BORN SHIFT OF PHENOL IONISATION WITH Na⁺ AS COUNTER-ION

[1] Beside “the exchange”
A phenol unit HA of a novolac film meets NaOH developer:
HA(film) + Na⁺(aq) → A⁻Na⁺(film) + H⁺(aq).
Premise: every A⁻ in the film touches one Na⁺. ΔpKa is the pK of this exchange minus the aqueous pKa of HA. By convention it counts electrostatic work alone, so the configurational free energy of pairing is left out. H⁺ ends in water in both reactions and cancels; neutral HA is given no Born energy.

[2] Beside “the Born energy”
Ions are spheres of radii rA and rM with charge ∓e spread evenly over the surface. Film and water are uniform dielectrics of relative permittivity εf and εw. Outside a sphere of radius r the field is E = e/(4πε₀εR²) in magnitude. Integrating ½ε₀εE² over all space beyond r gives
W = e²/(8πε₀εr).

[3] WRONG ATTEMPT: the ions are treated as separated
Moving A⁻ and Na⁺ from water to film costs the difference of their Born energies. Division by kT ln 10 gives
ΔpKa = B (1/εf − 1/εw)(1/rA + 1/rM), B = e²/(8πε₀kT ln 10).
Take a model film at 300 K with assumed values εf = 5, εw = 80, rA = 0.3 nm and rM = 0.2 nm. Then B = 12.1 nm and ΔpKa = 18.9. This answer is wrong for the paired film.

[4] Beside “the symptom”
The formula contains no distance between A⁻ and Na⁺, so it gives the same energy whether they touch or sit far apart. Yet Coulomb's law says that bringing them from far apart to contact at d = rA + rM releases e²/(4πε₀εf d), which is 22.3 kT in the model.

[5] Beside “the faulty line”
The fault is “costs the difference of their Born energies”. That sum describes A⁻(film) + Na⁺(film) at infinite separation, whereas the product in [1] is a contact pair.

[6] Beside “the mended derivation”
Keep the Born terms, then bring the two ions together in the film. Each ion's field is taken as that in the uniform dielectric, ignoring the dielectric displaced by its partner. The added work is
−∫ e²/(4πε₀εf R²) dR from d to ∞ = −e²/(4πε₀εf d).
The aqueous ions are far apart, so water contributes no such term. Hence
ΔG = e²/(8πε₀) [(1/εf − 1/εw)(1/rA + 1/rM) − 2/(εf(rA + rM))].
Since pK = ΔG/(kT ln 10) for this contribution,
ΔpKa = B [(1/εf − 1/εw)(1/rA + 1/rM) − 2/(εf(rA + rM))].
The model film gives ΔpKa = 9.22. The shift stays positive: electrostatic work still opposes ionisation relative to water.

[7] Beside “the size of the error”
Wrong minus mended is
2B/(εf(rA + rM)) = 9.68 pK units.
The permittivity of water has dropped out, because the missing work is done wholly in the film. In the model, the wrong attempt makes the exchange constant too small by a factor of 4.7 × 10⁹.

How does the error change with the permittivity of the film? The plot shows ΔpKa from the wrong and the mended formula against εf, with T = 300 K, εw = 80, rA = 0.3 nm and rM = 0.2 nm held fixed. Both shifts fall as εf rises, and the gap between them, which is the missing contact term, shrinks as 1/εf.

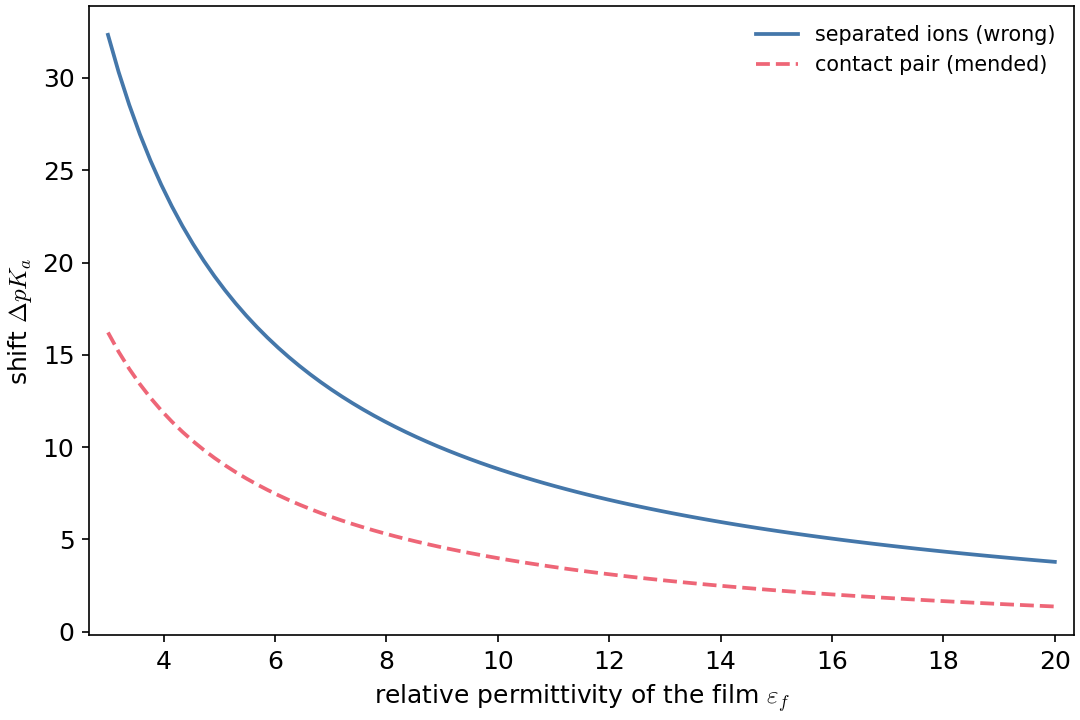

